# Zero-temperature-coefficient cuts of a thickness-shear plate, and how far the turnover points move per arcminute

**Conventions.** The crystal is trigonal, class 32, with the twofold axis along $x_1$ and the threefold axis along $x_3$. The plate normal of a rotated Y-cut is
$$\mathbf n=(0,\cos\theta,\sin\theta),$$
so $\theta=0$ is the plain Y-cut. The plate has thickness $t$, is unbounded sideways and has stress-free faces. Its coupling to the electric field is set to zero. Stiffnesses $c_{ij}$ and density $\rho$ are those of the thermally expanded crystal at the temperature in question. The abbreviations are $C=\cos\theta$ and $S=\sin\theta$.

## Problem 1. The frequency of the plate

Show that a shear motion along $x_1$ can exist alone in the plate, and find its fundamental frequency.

**Solution.** Let the displacement depend on the distance $s$ along the normal. The equation of motion is
$$\rho\,\ddot u_i=\Gamma_{ik}\,\frac{\partial^2u_k}{\partial s^2},\qquad \Gamma_{ik}=c_{ijkl}n_jn_l ,$$
with summation over repeated indexes. In class 32 with these axes, $c_{55}=c_{44}$ and $c_{56}=c_{14}$, while every constant that links the strains 5 and 6 to the strains 1 to 4 is zero. Hence $\Gamma_{12}=\Gamma_{13}=0$, and the motion $u_1$ separates. Its stiffness is
$$c'(\theta)=\Gamma_{11}=c_{66}C^2+c_{44}S^2+2c_{14}SC .$$

The traction on a face is $\Gamma_{i1}\,\partial u_1/\partial s$, which has a component along $x_1$ alone. It vanishes at $s=0$ and $s=t$ for $u_1\propto\cos(\pi s/t)$. Inserting this shape into the equation of motion gives $\rho(2\pi f)^2=c'\pi^2/t^2$, so
$$f=\frac1{2t}\sqrt{\frac{c'}{\rho}} .$$

## Problem 2. What heating does to the plate

The crystal expands freely with linear coefficients $\alpha_1$ perpendicular to $x_3$ and $\alpha_3$ along $x_3$. Find the rates of change of density, thickness and cut angle, and from them the temperature coefficient of frequency.

**Solution.** Let lengths grow by the factors $\lambda_1$ perpendicular to $x_3$ and $\lambda_3$ along it. The volume grows by $\lambda_1^2\lambda_3$ at fixed mass, so
$$\frac1\rho\frac{d\rho}{dT}=-(2\alpha_1+\alpha_3).$$

Before heating, one face lies in the plane through the origin and the other in the plane $x_2C+x_3S=t_0$. After heating, the second face obeys
$$\frac{x_2C}{\lambda_1}+\frac{x_3S}{\lambda_3}=t_0 .$$
The distance of this plane from the origin is the new thickness:
$$t=t_0\left(\frac{C^2}{\lambda_1^2}+\frac{S^2}{\lambda_3^2}\right)^{-1/2},\qquad \frac1t\frac{dt}{dT}=\alpha_1C^2+\alpha_3S^2 .$$

The coefficients of $x_2$ and $x_3$ also give the new direction of the normal. Its angle $\theta'$ satisfies $\tan\theta'=(\lambda_1/\lambda_3)\tan\theta$. With unequal expansion coefficients the face therefore tilts relative to the crystal axes:
$$\frac{d\theta'}{dT}=(\alpha_1-\alpha_3)SC .$$

The logarithmic derivative of $f$ from Problem 1 is now
$$\mathrm{TCF}=\frac1f\frac{df}{dT}=\frac{T(c')}2+\frac{2\alpha_1+\alpha_3}2-(\alpha_1C^2+\alpha_3S^2).$$
Here $T(c')$ is the total logarithmic temperature derivative of $c'$. It follows the material face and so contains the tilt. With $\beta_{ij}=(1/c_{ij})\,dc_{ij}/dT$,
$$T(c')=\frac{c_{66}\beta_{66}C^2+c_{44}\beta_{44}S^2+2c_{14}\beta_{14}SC}{c'}+\frac{(\alpha_1-\alpha_3)SC}{c'}\frac{\partial c'}{\partial\theta}.$$

## Problem 3. The condition for a zero

Bring the temperature coefficient into a form from which the zero-coefficient cuts can be read off.

**Solution.** Since $C^2=1-S^2$, the expansion terms of TCF combine to $\alpha_3/2+(\alpha_1-\alpha_3)S^2$. Multiply TCF by $2c'$. The terms with the factor $\alpha_1-\alpha_3$ are then
$$2S^2c'+SC\frac{\partial c'}{\partial\theta},\qquad \frac{\partial c'}{\partial\theta}=2(c_{44}-c_{66})SC+2c_{14}(C^2-S^2).$$
The parts with $c_{66}$ cancel, and the sum is $2c_{44}S^2+2c_{14}SC$. Collecting everything by powers of $C$ and $S$ gives
$$\mathrm{TCF}=\frac{P_{66}C^2+2P_{14}SC+P_{44}S^2}{2c'} ,$$
$$P_{66}=c_{66}(\beta_{66}+\alpha_3),\quad P_{14}=c_{14}(\beta_{14}+\alpha_1),\quad P_{44}=c_{44}(\beta_{44}+2\alpha_1-\alpha_3).$$

For $C\neq0$, division of the numerator by $C^2$ turns $\mathrm{TCF}=0$ into a quadratic equation for $\tan\theta$:
$$P_{44}\tan^2\theta+2P_{14}\tan\theta+P_{66}=0,\qquad \tan\theta=\frac{-P_{14}\pm\sqrt{D}}{P_{44}},\qquad D=P_{14}^2-P_{66}P_{44}.$$

The product of the two roots is $P_{66}/P_{44}$. If $P_{66}$ and $P_{44}$ have opposite signs, then $D>0$ and there is one zero at positive $\theta$ and one at negative $\theta$. 

## Problem 4. The two cuts of a quartz model

Find both zero cuts for a model plate built on the stiffnesses of quartz.

**Solution.** The compiled values at 298 K (Mingyu Xie 2023) are $c_{11}=$ 86.79 GPa, $c_{12}=$ 6.986 GPa and $c_{44}=$ 58.32 GPa. Trigonal symmetry gives $c_{66}=(c_{11}-c_{12})/2=$ 39.9 GPa.

The remaining parameters are assumed, so the results below belong to the model:

| Assumed parameter | Value |
|---|---|
| $c_{14}$ | −18 GPa |
| $\beta_{66}$ | 180 ppm/K |
| $\beta_{44}$ | −178 ppm/K |
| $\beta_{14}$ | 100 ppm/K |
| $\alpha_1$ | 14 ppm/K |
| $\alpha_3$ | 7.5 ppm/K |

The sign of $c_{14}$ belongs to the choice of axes. A half-turn of the axes about $x_3$ reverses both $c_{14}$ and $\theta$ and leaves $c'$ unchanged. Because $c_{66}>0$ and $c_{14}^2<c_{44}c_{66}$, the stiffness $c'$ is positive at every angle.

The three combinations are

- $P_{66}=$ 7.48 MPa/K,
- $P_{14}=$ −2.05 MPa/K,
- $P_{44}=$ −9.19 MPa/K.

The first and the last have opposite signs, so there are two zeros of opposite sign:
$$\theta_A=\arctan\frac{-P_{14}-\sqrt D}{P_{44}},\qquad \theta_B=\arctan\frac{-P_{14}+\sqrt D}{P_{44}} .$$
Their values are $\theta_A=$ 35.24° and $\theta_B=$ -49.07°. The assumed coefficients were chosen so that these zeros lie within a tenth of a degree of the nominal AT angle, 35.25°, and the nominal BT angle, −49°. In what follows, "AT" means the model's zero at $\theta_A$.

The tilt of the face matters on the scale of arcminutes. If its term is left out of $T(c')$, the same parameters put the AT zero 3.23 arcminutes lower.

## Problem 5. How steeply the coefficient changes with angle

Find the change of TCF per arcminute of cut angle at the AT zero.

**Solution.** Write $\tau_A=\tan\theta_A$ and $\tau_B=\tan\theta_B$. The numerator of TCF factorises:
$$Q(\theta)=P_{44}\cos^2\theta\,(\tan\theta-\tau_A)(\tan\theta-\tau_B).$$
At $\theta_A$ one factor is zero, so differentiation has to act on that factor. With $d\tan\theta/d\theta=1/\cos^2\theta$,
$$Q'(\theta_A)=P_{44}(\tau_A-\tau_B)=-2\sqrt D .$$
Because $Q(\theta_A)=0$, the derivative of the denominator drops out:
$$\left.\frac{d\,\mathrm{TCF}}{d\theta}\right|_{\theta_A}=-\frac{\sqrt D}{c'(\theta_A)} .$$

The model has $c'(\theta_A)=$ 29.1 GPa. A half-turn has 10800 arcminutes, so one arcminute is 2.91 × 10⁻⁴ rad. Denote by $g$ the size of the slope per arcminute:
$$g=\frac{\sqrt D}{c'(\theta_A)}\times(1\ \text{arcminute in radians}).$$
Its value is 0.0855 ppm/K per arcminute. For an offset $\varphi$ from $\theta_A$, counted in arcminutes, the linear form is
$$\mathrm{TCF}=-g\varphi .$$
At the largest offset used below, it agrees with the full expression of Problem 3 to within one part in a thousand.

## Problem 6. From the slope to the turnover points

A turnover point is a temperature at which $f(T)$ has a maximum or minimum. Find the turnover points near the AT cut and their shift with angle.

**Solution.** Two premises about higher orders are needed. The model assumes an inflection temperature $T_i=$ 298 K, at which the second-order coefficient is zero. It also assumes a cubic coefficient $\kappa=$ 1.1 × 10⁻¹⁰ K$^{-3}$. Both are taken as independent of angle over the offsets considered, and orders above the third are set to zero. The coefficients of Problem 4 are those at $T_i$.

With $x=T-T_i$, the fractional frequency deviation is
$$y(x)=\frac{f(T)-f(T_i)}{f(T_i)}=-g\varphi\,x+\kappa x^3 .$$
Setting $dy/dx=-g\varphi+3\kappa x^2$ to zero gives, for $\varphi>0$,
$$x_\pm=\pm\sqrt{\frac{g\varphi}{3\kappa}} .$$
Since $d^2y/dx^2=6\kappa x$, the upper turnover is a minimum of frequency and the lower one a maximum. For $\varphi<0$ the derivative has no real zero, and the frequency rises steadily with temperature.

The fractional frequency deviation $y$ is plotted against temperature for four offsets from the AT zero, with $T_i=$ 298 K, $\kappa=$ 1.1 × 10⁻¹⁰ K$^{-3}$ and $g=$ 0.0855 ppm/K per arcminute held fixed. At $\varphi=4$ and $\varphi=9$ arcminutes each curve has a maximum below $T_i$ and a minimum above it, and the larger offset sets them farther apart. At $\varphi=0$ only a level inflection is left, and at $\varphi=-4$ arcminutes the curve rises throughout.

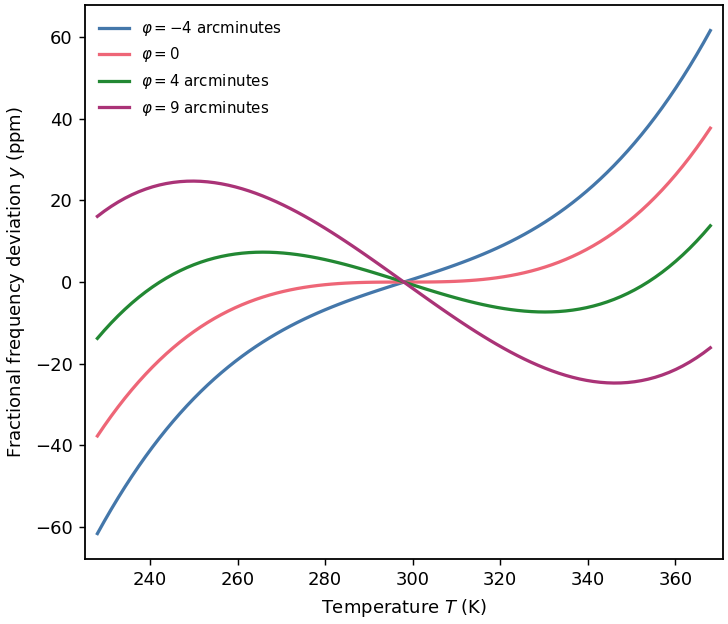

Differentiation with respect to $\varphi$ gives the shift per arcminute:
$$\frac{dx_\pm}{d\varphi}=\frac{x_\pm}{2\varphi}=\frac{g}{6\kappa x_\pm}.$$
The two points move apart as $\varphi$ grows, at equal and opposite rates. The rate is inversely proportional to their distance from $T_i$, so no single number of kelvins per arcminute describes the cut:

| Offset $\varphi$ (arcminutes) | Lower turnover (K) | Upper turnover (K) | Shift of upper turnover (K per arcminute) |
|---|---|---|---|
| 1 | 281.9 | 314.1 | 8.05 |
| 4 | 265.8 | 330.2 | 4.02 |
| 9 | 249.7 | 346.3 | 2.68 |

## Problem 7. Cutting a plate for an oven-controlled clock

The clock source of a wafer tester holds its AT plate at 358 K. The upper turnover of the model plate is to lie at this temperature, so that the frequency is stationary against small oven drifts. Find the required offset, the shift of the turnover per arcminute, and the angular window that keeps the turnover within 2 K of the oven temperature.

**Solution.** The turnover must lie $x_o=$ 60.0 K above the inflection temperature. Solving the turnover formula for the offset gives
$$\varphi_o=\frac{3\kappa x_o^2}{g},$$
which is 13.9 arcminutes. The plate is therefore cut at $\theta=$ 35.47°.

At this cut the upper turnover moves by
$$\frac{dx_+}{d\varphi}=\frac{g}{6\kappa x_o},$$
or 2.16 K per arcminute. The lower turnover lies at 238 K and moves down at the same rate as the angle grows.

For the tolerance $w=$ 2 K, the permitted offsets run from $3\kappa(x_o-w)^2/g$ to $3\kappa(x_o+w)^2/g$, that is, from 12.99 to 14.84 arcminutes. The width of this window is
$$\Delta\varphi=\frac{12\kappa x_ow}{g},$$
which is 1.85 arcminutes. At fixed $w$ the window widens in proportion to $x_o$: a turnover far from the inflection temperature tolerates a larger cutting error than one close to it.